# Copper recoils in wiring: how the burst rate responds to a change

## The question

Neutrons cross a copper wire and set copper nuclei in motion by elastic collisions. A recoil counts as one burst if its kinetic energy exceeds a threshold $E_c$. Starting from one reference case, predict the sign and size of the change in burst rate when

- **(a)** the threshold $E_c$ is doubled;
- **(b)** the copper nuclei are replaced by tungsten nuclei, at the same number density and cross section;
- **(c)** the neutron spectrum becomes steeper, with its value at one reference energy held fixed;
- **(d)** the spectrum is cut off above an energy $E_{max}$.

Each change is made alone.

## The model

The differential flux, summed over all directions of travel, is

$$\Phi(E)=K E^{-s}=\Phi_0\left(\frac{E}{E_0}\right)^{-s},\qquad K=\Phi_0E_0^{\,s},\qquad s>1 .$$

It counts neutrons per area, time and energy interval, and it is the same throughout the metal. The target nuclei are free and at rest, with number density $N$. The elastic cross section $\sigma$ does not depend on energy, and scattering is isotropic in the centre-of-mass frame. Kinematics are non-relativistic at every energy.

The reference case has these values:

| Quantity | Value | Status |
|---|---|---|
| Threshold $E_c$ | 100 keV | given |
| Reference energy $E_0$ | 10 MeV | given |
| Copper atomic mass | 63.546 amu | given |
| Exponent $s$ | 1.5 | assumed |
| Flux $\Phi_0$ at $E_0$ | 2.00 × 10⁻⁴ per cm² s MeV | assumed |
| Cross section $\sigma$ | 2 × 10⁻²⁴ cm² | assumed |
| Number density $N$ | 8 × 10²² per cm³ | assumed |

The rates below therefore belong to this model wire.

## The burst rate

Let $A$ be the ratio of target mass to neutron mass, and $\theta$ the scattering angle in the centre-of-mass frame. For a neutron of speed $v$, the centre of mass moves at $v/(1+A)$. In that frame the target has this same speed before and after the collision. Transforming back to the laboratory gives the recoil energy

$$T=gE\,\frac{1-\cos\theta}{2},\qquad g=\frac{4A}{(1+A)^2}.$$

Isotropic scattering makes $\cos\theta$ uniform between $-1$ and $1$, so $T$ is uniform between $0$ and $gE$. A burst requires $E>E_m$, where

$$E_m=\frac{E_c}{g},$$

and above $E_m$ a collision gives a burst with probability $1-E_m/E$. The rate per volume is

$$R=N\sigma K\int_{E_m}^{\infty}E^{-s}\left(1-\frac{E_m}{E}\right)dE .$$

The two terms integrate to $E_m^{1-s}/(s-1)$ and $E_m^{1-s}/s$. Their difference gives

$$\boxed{R=\frac{N\sigma K}{s(s-1)}\left(\frac{E_c}{g}\right)^{1-s}}$$

For copper, $g=$ 0.0615 and $E_m=$ 1.63 MeV. The reference rate is $R=$ 0.00106 per cm³ s.

## First by reasoning

**(a) Higher threshold: the rate falls.** Neutrons just above the old $E_m$ can no longer produce a burst. Those that still can do so with a smaller probability. The size follows from scaling: $R$ varies as $E_c^{1-s}$, so doubling the threshold multiplies the rate by $2^{1-s}$. For $1<s<2$ this factor lies between $1/2$ and 1, so the rate falls by less than half.

**(b) Heavier nuclei: the rate falls.** The derivative

$$\frac{dg}{dA}=\frac{4(1-A)}{(1+A)^3}$$

is negative for $A>1$. A heavier nucleus takes a smaller maximum share of the neutron energy, which raises $E_m$. The change thus acts like a higher threshold in copper.

**(c) Steeper spectrum: two effects compete.** With $\Phi_0$ fixed, a larger $s$ adds neutrons below $E_0$ and removes neutrons above it. In the reference case $E_m<E_0$, so bursts are gained between $E_m$ and $E_0$ and lost above $E_0$. A lower threshold widens the interval of gain. If instead $E_m\ge E_0$, there is no such interval and the rate must fall. The sign therefore depends on the threshold.

**(d) Cut-off: the rate falls.** Neutrons above $E_{max}$ are lost. They have a higher burst probability than those between $E_m$ and $E_{max}$. The lost share of bursts must therefore exceed the lost share of neutrons, both counted above $E_m$.

## Then by calculation

**(a)** The ratio of new to old rate is

$$\frac{R_a}{R}=2^{1-s}=\text{0.707} .$$

**(b)** With a tungsten atomic mass of 183.84 amu, the energy fraction becomes $g_W=$ 0.0217. Since $N$, $\sigma$ and the spectrum are unchanged,

$$\frac{R_b}{R}=\left(\frac{g_W}{g}\right)^{s-1}=\text{0.594} .$$

The same rate would result in copper if its threshold were raised to $E_c\,g/g_W=$ 283 keV.

**(c)** Let the exponent rise from $s$ to $s'=$ 2. Because $\Phi_0$ is held fixed, $K$ changes from $\Phi_0E_0^{\,s}$ to $\Phi_0E_0^{\,s'}$. The ratio is

$$\frac{R_c}{R}=\frac{s(s-1)}{s'(s'-1)}\left(\frac{E_0}{E_m}\right)^{s'-s}=\text{0.930} .$$

The loss above $E_0$ outweighs the gain below it. Setting the ratio to 1 gives the threshold at which the two balance:

$$E_c^*=gE_0\left[\frac{s(s-1)}{s'(s'-1)}\right]^{1/(s'-s)}=\text{86.5}\ \text{keV}.$$

The reference threshold lies above $E_c^*$. At a threshold of 20 keV, which lies below it, the same steepening multiplies the rate by 2.08. The sign has reversed.

The two lines cross at $E_c^*$: to the left of it the steeper spectrum gives more bursts, to the right fewer. Plotted is the burst rate in copper against the threshold $E_c$, on logarithmic axes, for the exponents 1.5 and 2, with $\Phi_0$, $E_0$, $N$ and $\sigma$ held at their reference values.

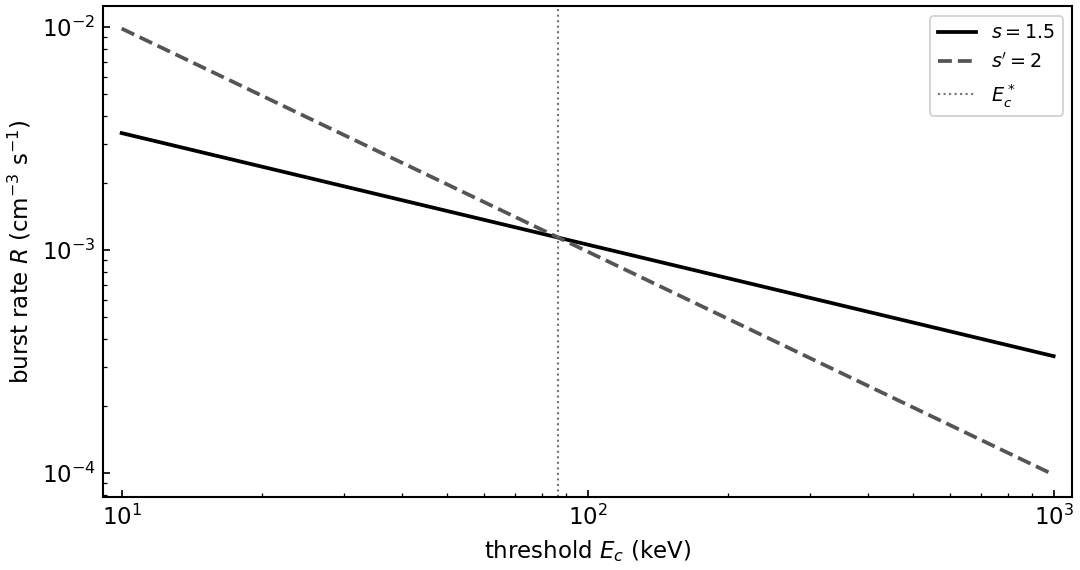

**(d)** Write $x=E_m/E_{max}$, with $x<1$. The lost part of the integral is

$$\int_{E_{max}}^{\infty}E^{-s}\left(1-\frac{E_m}{E}\right)dE=\frac{E_{max}^{1-s}}{s-1}-\frac{E_mE_{max}^{-s}}{s}.$$

Division by the full integral, $E_m^{1-s}/[s(s-1)]$, gives the lost share

$$f=s\,x^{s-1}-(s-1)x^s .$$

For $E_{max}=$ 100 MeV, $f=$ 0.190 and $R_d/R=1-f=$ 0.810. The lost share of neutrons above $E_m$ is $x^{s-1}=$ 0.127. The difference,

$$f-x^{s-1}=(s-1)x^{s-1}(1-x)>0,$$

confirms the prediction.

## The answers together

| Change from the reference case | Sign | New rate / old rate | New rate per cm³ s |
|---|---|---|---|
| (a) $E_c$ doubled | falls | 0.707 | 7.48 × 10⁻⁴ |
| (b) copper to tungsten, same $N$ and $\sigma$ | falls | 0.594 | 6.29 × 10⁻⁴ |
| (c) $s$ from 1.5 to 2, same $\Phi_0$ | falls | 0.930 | 9.84 × 10⁻⁴ |
| (d) cut-off at 100 MeV | falls | 0.810 | 8.57 × 10⁻⁴ |

Changes (a) and (b) act through $E_m$ and obey one power law, $R\propto E_m^{1-s}$. Change (c) alters the power law itself, so its sign requires the position of $E_m$ relative to $E_0$. Change (d) removes the upper part of the integral, and its effect depends on $E_m/E_{max}$ and $s$.